Effective Coriolis constant of a Jahn–Teller symmetric top

1. Statement

A symmetric top in a doubly degenerate electronic state, coupled linearly to one doubly degenerate vibration (the E ⊗ e problem), has two sources of internal angular momentum about its figure axis. The electrons contribute ħζ_eΛ, where Λ = ±1 labels the two electronic components. The vibration contributes ħζ_v l, where the integer l is the angular quantum number of the two-dimensional oscillator. The Jahn–Teller coupling, of dimensionless strength k, mixes states of different Λ and l but conserves

j = l + Λ/2,   (1)

which is half an odd integer. Each vibronic level is a doublet with components j and −j.

To first order in the rotational constants, the rotational levels built on one doublet are

E = E₀ + BJ(J + 1) + (A − B)K² ∓ 2Aζ_t K,   (2)

with the effective Coriolis constant

ζ_t = ζ_e d + ζ_v(j − d/2),   d = ⟨Λ⟩.   (3)

In (3), j and the average d refer to the component with j > 0. That component takes the upper sign in (2), and its partner takes the lower sign. The number K = −J, …, J is the signed projection of the angular momentum J on the figure axis. The rotational constant about that axis is called A, whether the top is prolate or oblate, and B is the constant about a perpendicular axis. Both are energies. The term E₀ does not depend on J or K.

The origin level is the lowest doublet with j = ±1/2. For it,

ζ_t = ζ_v/2 + (ζ_e − ζ_v/2)d.   (4)

At k = 0 the origin has d = 1 and ζ_t = ζ_e. As k → ∞, d tends to zero and ζ_t tends to ζ_v/2. Strong coupling thus removes the electronic contribution and leaves half a unit of l in its place.

The smallest model that shows all of this has two basis functions for each sign of j. It obeys (2) to (4) with d equal to

d₂ = 1/√(1 + 4k²).   (5)

2. Premises and conventions

Vibronic Hamiltonian. The vibration has the quantum ħω and dimensionless polar coordinates ρ and φ. Its momentum p is dimensionless too, and l = −i∂/∂φ. The electronic states |+⟩ and |−⟩ do not depend on ρ or φ, and Λ also denotes the operator |+⟩⟨+| − |−⟩⟨−|. The vibronic Hamiltonian is ħωh, with

h = p²/2 + ρ²/2 + kρS,   S = exp(−iφ)|+⟩⟨−| + exp(iφ)|−⟩⟨+|,   (6)

and k ≥ 0. The eigenvalues of h are written ε. Since S² = 1, the two adiabatic potential sheets are ±kρ + ρ²/2. For k > 0 they meet in a conical intersection at ρ = 0, and the lower one has a circular trough at ρ = k. The Jahn–Teller stabilisation energy, the depth of this trough, is k²ħω/2.

Rotational Hamiltonian. Angular momenta are measured in units of ħ, and z is the figure axis. The internal angular momentum is taken to lie along z and to equal

G = ζ_eΛ + ζ_v l,   (7)

with constant ζ_e and ζ_v. The frame carries the total angular momentum less the internal one, so that

H_rot = B(J_x² + J_y²) + A(J_z − G)².   (8)

The constants A and B are taken to be independent of the vibrational coordinates. Electron spin and nuclear spins are left out, so J is an integer.

Signs. The sense of φ is fixed by the form of S in (6), in which |+⟩⟨−| is paired with exp(−iφ). This choice makes l + Λ/2 the conserved combination, and it fixes the sign of ζ_v through (7). If the angle is measured in the opposite sense, then l′ = −l and ζ_v′ = −ζ_v. The conserved quantity is then −l′ + Λ/2, and −ζ_v′ must be entered for ζ_v in (3).

Range. Equations (2) and (3) hold for the Hamiltonian ħωh + H_rot when |A(2ζ_e − ζ_v)(K − ζ_v j)| is small compared with the distance from the vibronic level to the nearest other level of the same j.

3. Proof of the level formula

The operator |+⟩⟨−| raises Λ/2 by one, and the factor exp(−iφ) lowers l by one. Their product leaves j unchanged, and so does its adjoint. The oscillator part of h commutes with l and Λ separately. Hence h commutes with j.

The operator G commutes with j as well, and H_rot commutes with J² and J_z. The full Hamiltonian therefore separates into blocks labelled by J, K and j. Within a block l can be replaced by j − Λ/2, which gives

G = ζ_v j + δΛ,   δ = ζ_e − ζ_v/2.   (9)

The average of (9) in a vibronic eigenstate is ζ_v j + δd, which is the right side of (3). This step is an operator identity and holds at every k.

With Λ² = 1 and J_x² + J_y² = J(J + 1) − K², the rotational Hamiltonian in the block becomes

H_rot = B[J(J + 1) − K²] + A[(K − ζ_v j)² + δ²] − 2Aδ(K − ζ_v j)Λ.   (10)

The first two terms are numbers. The last term is the one that mixes vibronic levels, and the magnitude of its coefficient is the quantity named in the range condition. First-order perturbation theory replaces Λ by d. Collecting powers of K then gives

E = ħωε + A⟨G²⟩ + BJ(J + 1) + (A − B)K² − 2(ζ_v j + δd)AK,

where ⟨G²⟩ = ζ_v²j² + δ² + 2ζ_v jδd. This is (2) with the upper sign and with E₀ = ħωε + A⟨G²⟩.

Time reversal of the vibronic motion is complex conjugation combined with the exchange of |+⟩ and |−⟩. It leaves h unchanged and reverses l, Λ, j and G. The partner state thus has the same ε and the same ⟨G²⟩, while its ⟨G⟩ is −ζ_t. This gives the lower sign in (2) and completes the proof.

The states (j, K) and (−j, −K) have equal energies. At fixed J and K, the component −j lies above the component j by the signed Coriolis splitting

Δ = 4Aζ_t K.   (11)

4. The two-function model

At k = 0 the two lowest states with j = 1/2 are

|a⟩ = (1/√π) exp(−ρ²/2) |+⟩,
|b⟩ = (1/√π) ρ exp(iφ) exp(−ρ²/2) |−⟩.

State a has l = 0, Λ = +1, ε = 1 and G = ζ_e. State b has l = 1, Λ = −1, ε = 2 and G = ζ_v − ζ_e. The model consists of the Hamiltonian restricted to these two functions, together with their time-reversed partners for j = −1/2. One function would fix d independently of k, so two are the fewest that let the coupling act on ζ_t.

The coupling element is ⟨b|kρS|a⟩ = 2k∫ρ³exp(−ρ²)dρ = k, with the integral taken from 0 to ∞. The matrix of h therefore has the diagonal elements 1 and 2 and the off-diagonal element k. Its lower eigenvalue and eigenvector are

ε = 3/2 − √(1/4 + k²),
|ψ⟩ = cos θ |a⟩ − sin θ |b⟩,   tan 2θ = 2k,   (12)

with 0 ≤ θ < π/4. The average of Λ is cos²θ − sin²θ = cos 2θ, which is (5).

The internal angular momentum can be averaged directly, without use of (9). Since G is diagonal in a and b,

ζ_t = ζ_e cos²θ + (ζ_v − ζ_e) sin²θ = ζ_e d₂ + ζ_v(1 − d₂)/2.   (13)

This is (3) at j = 1/2. The weight sin²θ = (1 − d₂)/2 that the coupling moves into b has a reversed electronic angular momentum and one unit of l. At k = 0 this weight is zero and ζ_t = ζ_e. As k → ∞ the two weights become equal, the electronic contributions cancel, and ζ_t → ζ_v/2.

Because d₂ falls steadily with k, the model's ζ_t moves monotonically from one limit to the other. If ζ_e and ζ_v have opposite signs, it passes through zero where d₂ = −ζ_v/(2δ). By (5) this happens at

k₀ = √(ζ_e(ζ_e − ζ_v)) / |ζ_v|.   (14)

At that coupling the first-order splitting vanishes for every K, although neither contribution to G does.

The model can also be solved with the rotation included to all orders. Define

x = 2Aδ(K − ζ_v/2)/(ħω).

By (10), the rotation adds a constant and changes the diagonal elements of h to 1 − x and 2 + x. The lower level with j = 1/2 is then

E = B[J(J + 1) − K²] + A[(K − ζ_v/2)² + δ²] + ħω[3/2 − √((1/2 + x)² + k²)].   (15)

The level with j = −1/2 follows on replacing K by −K. The square root has the expansion

√((1/2 + x)² + k²) = 1/(2d₂) + d₂x + 4k²d₂³x² + …,

which converges for |x| < √(1/4 + k²), half the gap between the two eigenvalues of h.

The term d₂x contributes −2Aδd₂K to the part of E that is linear in K. The second bracket of (15) contributes −Aζ_v K. Their sum is −2Aζ_t K with ζ_t from (13), so the closed form reproduces (2).

The term in x² is the first correction to (2):

E⁽²⁾ = −(4kAδ)²d₂³(K − ζ_v/2)²/(ħω).   (16)

It lowers the coefficient of K² by (4kAδ)²d₂³/(ħω). Its part linear in K acts as a change of ζ_t by

ζ⁽²⁾ = −8k²d₂³δ²ζ_v A/(ħω).   (17)

In this model the correction to the Coriolis constant is thus of order A/(ħω).

5. The origin level in the full oscillator basis

Let n₊ and n₋ count the quanta of the two circular vibrations, with annihilation operators a₊ and a₋. Then l = n₊ − n₋, and the uncoupled energy is v + 1 with v = n₊ + n₋. The phases can be chosen so that ρ exp(iφ) = a₊† + a₋.

The block j = 1/2 contains one state for each v = 0, 1, 2, …. For v = 2n it has n₊ = n₋ = n and Λ = +1. For v = 2n + 1 it has n₊ = n + 1, n₋ = n and Λ = −1. The coupling links neighbouring values of v, so h is a symmetric tridiagonal matrix:

h(v, v) = v + 1,   h(2n, 2n + 1) = h(2n + 1, 2n + 2) = k√(n + 1).   (18)

The two-function model is the upper left corner of this matrix. For a normalised eigenvector with real components c(v),

d = Σ (−1)^v c(v)².   (19)

Weak coupling. Set c(0) = 1 before normalising. The first three rows of the eigenvalue equation, solved in powers of k, give

c(1) = −k + k³/2 + …,   c(2) = k²/2 + …,   ε = 1 − k² + k⁴/2 + ….

After normalisation the states of odd v have the total weight k² − 2k⁴ + …. Equations (19) and (5) then give

d = 1 − 2k² + 4k⁴ + …,   d₂ = 1 − 2k² + 6k⁴ + ….   (20)

The full problem has ζ_t = ζ_e at k = 0, and the two-function model agrees with it through order k²: ζ_t = ζ_e − (2ζ_e − ζ_v)k² + ….

Strong coupling. The limit d → 0 follows from the variational principle. Completing the square in (6) gives

h = p²/2 + (ρ + kS)²/2 − k²/2.   (21)

Take a trial state proportional to

ρ^s exp(−ρ²/2) (|+⟩ − exp(iφ)|−⟩),   s = k².

It has j = 1/2 and S = −1. Its moments are ⟨ρ²⟩ = s + 1 and ⟨1/ρ²⟩ = 1/s. Its radial kinetic energy is 1/2 and its angular kinetic energy is 1/(4s). Jensen's inequality for the convex function 1/ρ² gives ⟨ρ⟩ ≥ √s = k. Adding the terms of (6) bounds the energy of the origin level:

ε ≤ 1/2 + 1/(4k²) + (k² + 1)/2 − k² = 1 + 1/(4k²) − k²/2.

The kinetic energy in (21) is not negative, so the true origin state satisfies

⟨(ρ + kS)²⟩ ≤ 2 + 1/(2k²).

Let w be the weight of this state on the upper sheet, S = +1. On that sheet (ρ + kS)² is at least k², so k²w ≤ 2 + 1/(2k²).

The operator Λ anticommutes with S and therefore carries each sheet into the other. Its average is twice the real part of a matrix element between the upper and lower parts of the state. The Cauchy–Schwarz inequality limits its magnitude to 2√(w(1 − w)), which is at most 2√w. Hence

|d| ≤ (2/k)√(2 + 1/(2k²)).   (22)

The right side vanishes as k → ∞, and (4) then gives ζ_t → ζ_v/2. Both limits stated in Section 1 are thereby proved without truncating the basis.

6. A five-membered ring as a model of C₅H₅

The model is a planar regular pentagon of five equal point masses M, each standing for a CH group, on a circle of radius R. Its moment of inertia is 5MR² about the figure axis and half of that about a perpendicular axis. Hence

A = ħ²/(10MR²),   B = ħ²/(5MR²).

The electronic state is assumed to be an E₁″ pair of the group D₅ₕ. A rotation through α = 2π/5 multiplies |Λ⟩ by exp(−iΛα), which fixes the labels + and −.

One in-plane e₂′ vibration is kept. Write the displacement of mass n, which sits at the angle nα, as a complex number u(n) whose real and imaginary parts are the two Cartesian components. The vibration is taken to be

u(n) = [Q cos η exp(−inα) + Q* sin η exp(3inα)] / √(5M).   (23)

Here Q is a mass-weighted coordinate proportional to ρ exp(iφ), the star denotes the complex conjugate, and the angle η sets the shape of the mode.

The cross terms between the two patterns in (23) vanish on summing over the ring. With a prime for the time derivative, the kinetic energy is |Q′|²/2 and the angular momentum about the axis is

M Σ Im(u* u′) = (cos²η − sin²η) Im(Q* Q′).

The quantity Im(Q* Q′) is the oscillator's own angular momentum ħl. Therefore ζ_v = cos 2η, which has either sign according to the shape of the mode.

It remains to check that φ has the sense required by (6). Rotating the displacement pattern through α replaces u(n) by exp(iα)u(n − 1). By (23) this multiplies Q by exp(2iα) and so advances φ by 2α. Under the same rotation the operator exp(imφ)|+⟩⟨−|, with integer m, acquires the factor exp(−2i(m + 1)α). It is invariant when 2(m + 1) is a multiple of 5, that is, for m = −1, 4, −6, …. The linear term has m = −1, as in (6), so cos 2η is ζ_v with the sign that (3) requires.

The same count applies to higher terms of the potential in Q and Q*. A term that contains exp(imφ) has at least the degree |m| in Q and Q*. Off-diagonal terms that change j thus begin at the fourth degree. Diagonal terms that change j need m to be a nonzero multiple of 5 and begin at the fifth degree. For the one vibration kept, j is therefore conserved by every allowed potential term in Q and Q* through the third degree.

7. Numbers for the origin level

Take M = 13 amu. The assumed parameters are R = 1.3 Å, ħω = 1000 cm⁻¹, k = 0.5, ζ_e = 0.8 and ζ_v = −0.5, the last corresponding to η = π/3. All results below belong to this model and not to the real molecule. Energies are quoted as wave numbers.

The ring has A = 0.1535 cm⁻¹ and B = 0.3069 cm⁻¹. The stabilisation energy is 125 cm⁻¹, and δ = 1.05.

The two-function model gives d₂ = 0.707. The electronic part of (13) is 0.566 and the vibrational part is -0.073, so that ζ_t = 0.492.

The values called "full" come from diagonalising (18) with the 30 states of lowest v. At k = 3, the largest coupling used, extending the basis to 40 states changes d by less than a millionth of its value. At the assumed coupling the full matrix gives d = 0.663 and ζ_t = 0.446. Entering ζ_v with the wrong sign at the same d would give 0.614.

Table 1 varies k at fixed ζ_e and ζ_v. Its first and last rows are the limits proved in Sections 4 and 5.

Table 1. Average of Λ and Coriolis constant of the origin level

k | d₂ | d, full | ζ_t, two functions | ζ_t, full
0 | 1 | 1 | 0.800 | 0.800
1/4 | 0.894 | 0.889 | 0.689 | 0.683
1/2 | 0.707 | 0.663 | 0.492 | 0.446
1 | 0.447 | 0.297 | 0.220 | 0.062
2 | 0.243 | 0.0395 | 0.005 | -0.208
3 | 0.164 | 0.00485 | -0.077 | -0.245
∞ | 0 | 0 | -0.250 | -0.250

Both sets of values lie on the straight line (4) in the plane of d and ζ_t, and they have the same end points. They differ in the position reached along that line at a given k. At each of the five intermediate couplings d₂ exceeds the full d, and at k = 3 it does so by more than a factor of ten. The two-function constant changes sign at k₀ = 2.04, by (14), whereas the full constant changes sign between k = 1 and k = 2.

The two-function constant (13) and the full constant are compared in the figure as functions of k, at fixed ζ_e = 0.8 and ζ_v = −0.5. The curves leave ζ_e together, since they agree through order k², and then the full one falls faster and crosses zero well before k₀. At k = 3 it has almost reached the common limit ζ_v/2, while the two-function curve still lies 0.17 above that limit.

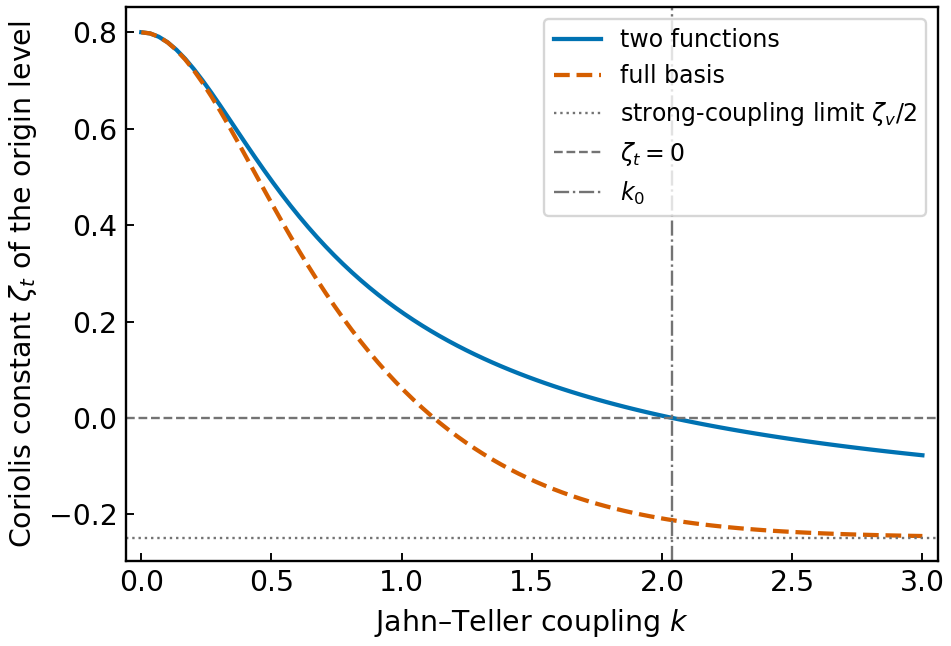

Table 2 compares the first-order splitting (11) with the splitting obtained when the term in Λ of (10) is kept to all orders. For two functions this is the difference of two values of (15). For the full basis it comes from diagonalising ħωh + H_rot. The splitting does not depend on J, provided that J ≥ |K|.

Table 2. Coriolis splitting Δ of the origin level at k = 0.5, in cm⁻¹

K | two functions, (11) | two functions, (15) | full, (11) | full, diagonalised
1 | 0.30229 | 0.30233 | 0.27366 | 0.27370
5 | 1.5115 | 1.5116 | 1.3683 | 1.3685
10 | 3.0229 | 3.0233 | 2.7366 | 2.7370

At K = 10 the perturbation has x = 0.00330. The gap to the next level with j = 1/2 is 1.41ħω for two functions and 1.17ħω in the full basis, so the range condition of Section 2 is met. In each basis, (11) reproduces the all-order splitting to better than one part in a thousand at the three values of K.

For two functions, (16) lowers the coefficient of K² by 3.7 × 10⁻⁵ cm⁻¹. Equation (17) gives ζ⁽²⁾ = 6.0 × 10⁻⁵, which accounts for the difference between the two splittings at K = 1 to within one percent of that difference. Truncating the basis changes ζ_t by δ(d₂ − d) = 0.047, more than a hundred times as much. At these parameters the two-function model departs from the full result chiefly through its value of d, while the level formula (2) and the relation (3) hold in both.